Lecturer: Here is the problem. A GaN crystal is annealed at T = 1150 K in flowing NH₃–H₂ with total pressure p = 0.5 bar and ammonia mole fraction y₀ = 0.0005. The standard pressure is p° = 1 bar, and P = p/p°. We use a model with assumed, round standard enthalpies and entropies at this temperature, so the numerical results are the model's:

(R1) ½ N₂ + (3/2) H₂ = NH₃, with ΔH°₁ = −55 kJ/mol and ΔS°₁ = −120 J/(mol K)

(R2) Ga(l) + ½ N₂ = GaN(s), with ΔH°₂ = −160 kJ/mol and ΔS°₂ = −140 J/(mol K)

The gases are ideal. The solid and any liquid are pure bulk phases with chemical potentials independent of pressure. The gas is frozen: N₂ neither forms nor reacts, in the gas or at the surface, and the flow holds the composition fixed.

(a) Find the ammonia fraction y* above which liquid gallium is unstable.
(b) Find the gallium activity under the feed, and the pressure at which this feed stops protecting the crystal.
(c) Find how much of the ammonia may crack upstream before protection is lost.

Student: Why should hydrogen matter? Reaction (R2) doesn't contain it.

Lecturer: Our premise closes the route through N₂. Nitrogen enters and leaves the crystal as ammonia, by (R1) minus (R2):

(R3) GaN(s) + (3/2) H₂ = Ga(l) + NH₃

Each reaction has ΔG° = ΔH° − TΔS° and K = exp(−ΔG°/RT), with R the gas constant. The data give ΔG°₁ = 83.0 kJ/mol and ΔG°₂ = 1.0 kJ/mol. For (R3), then, ΔG°ₗ = ΔG°₁ − ΔG°₂ = 82.0 kJ/mol. With RT = 9.562 kJ/mol, its constant is

Kₗ = K₁/K₂ = 1.89 × 10⁻⁴.

Student: That is far below one. Isn't the crystal safe already?

Lecturer: The direction is set by the actual Gibbs energy of reaction. A gas of partial pressure pᵢ has chemical potential μᵢ = μ°ᵢ + RT ln Pᵢ, where Pᵢ = pᵢ/p°. At ammonia fraction y, P(NH₃) = yP and P(H₂) = (1 − y)P, so

ΔG = ΔG°ₗ + RT ln(yP) − (3/2) RT ln[(1 − y)P]
= RT ln{y/[(1 − y)^(3/2) Kₗ P^(1/2)]}. (1)

As y tends to zero, ΔG becomes negative however small Kₗ is. Liquid is unstable when ΔG > 0, because any droplet then lowers the Gibbs energy by turning into nitride. The condition is

y/(1 − y)^(3/2) > Kₗ P^(1/2). (2)

At equality, solid and liquid coexist.

Student: The pressure looks misplaced. More pressure means more ammonia, which should help.

Lecturer: It also means more hydrogen. Reaction (R3) consumes 3/2 moles of gas and releases one, so compression at fixed y favours the metal.

Student: And could (2) have several thresholds?

Lecturer: Its left side runs from zero to infinity on 0 < y < 1, with the positive derivative (1 + y/2)/(1 − y)^(5/2), so there is one. Write b = Kₗ P^(1/2), here 1.3335 × 10⁻⁴. Solving y* = b(1 − y*)^(3/2) numerically answers (a):

y* = 1.3333 × 10⁻⁴.

For small b, expansion gives y* = b − (3/2)b² + …, so in dilute ammonia the threshold grows as the square root of the pressure.

Student: Our feed lies above y*, so there is no liquid. What can a gallium activity mean?

Lecturer: Equilibrium of the crystal with the gas fixes a gallium chemical potential, μ(Ga) = μ(GaN) + (3/2)μ(H₂) − μ(NH₃). Define the activity a by μ(Ga) = μ(Ga, liquid) + RT ln a. Then RT ln a = −ΔG, and (1) gives

a = Kₗ P(H₂)^(3/2)/P(NH₃) = Kₗ P^(1/2) (1 − y)^(3/2)/y. (3)

For the feed, a = 0.267, so gallium in the crystal lies 12.6 kJ/mol below the liquid. Setting a = 1 at y = y₀ completes (b). Protection ends at

p = p° y₀²/[Kₗ² (1 − y₀)³] = 7.04 bar.

Student: I distrust the frozen gas. With no N₂ present, (R1) favours cracking of the ammonia.

Lecturer: Then let a fraction x crack upstream, and freeze the mixture afterwards. One mole of feed becomes y₀(1 − x) moles of NH₃, 1 − y₀ + 3xy₀/2 of H₂ and xy₀/2 of N₂, in total 1 + xy₀. The first form of (3) becomes

a = Kₗ P^(1/2) (1 − y₀ + 3xy₀/2)^(3/2)/[y₀(1 − x)(1 + xy₀)^(1/2)]. (4)

This rises with x, because d(ln a)/dx contains the term 1/(1 − x) ≥ 1, while its one negative term is at most y₀/2 in size. At 0.5 bar it reaches a = 1 when 73.3 % of the ammonia has cracked. That answers (c).

Compare the gallium activity from (4) with the liquid's value, a = 1, as cracking proceeds at three pressures, with T = 1150 K and y₀ = 0.0005 held fixed. At 0.5 bar the curve starts at 0.267 and reaches one at x = 0.733, while at 2 bar it lies twice as high and crosses sooner. At 7.04 bar, the limit from (b), it starts at one, so any cracking at all lets liquid form.

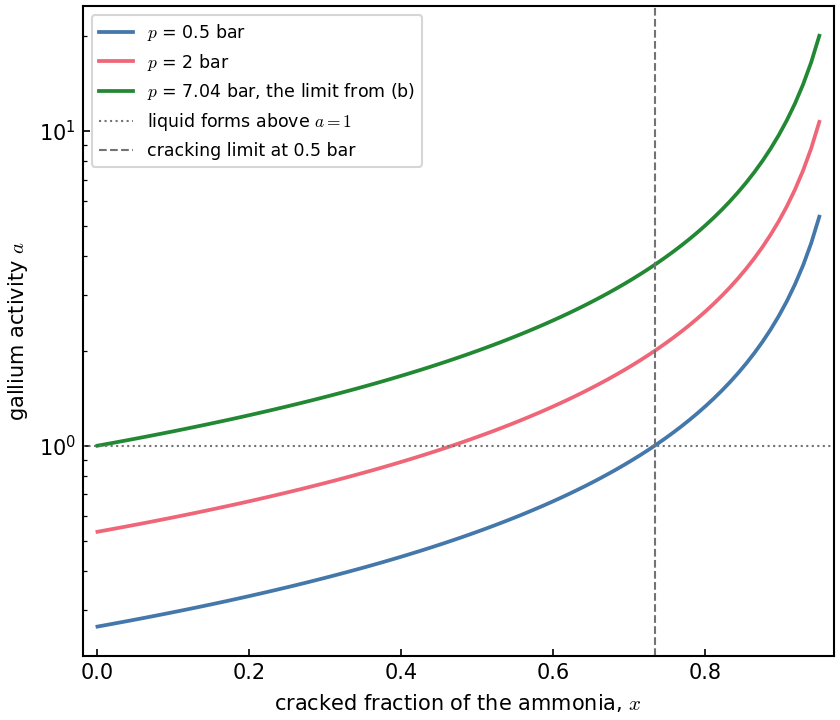

Student: And if the gas reaches full equilibrium?

Lecturer: Then (R1) imposes P(NH₃)/P(H₂)^(3/2) = K₁ P(N₂)^(1/2), and (3) becomes a = 1/[K₂ P(N₂)^(1/2)]. Keeping a < 1 now needs a nitrogen pressure above p°/K₂² = 1.23 bar. Even complete cracking supplies just y₀p/[2(1 + y₀)] = 1.25 × 10⁻⁴ bar. The same feed that protects the model crystal when frozen lets it decompose to liquid gallium when equilibrated.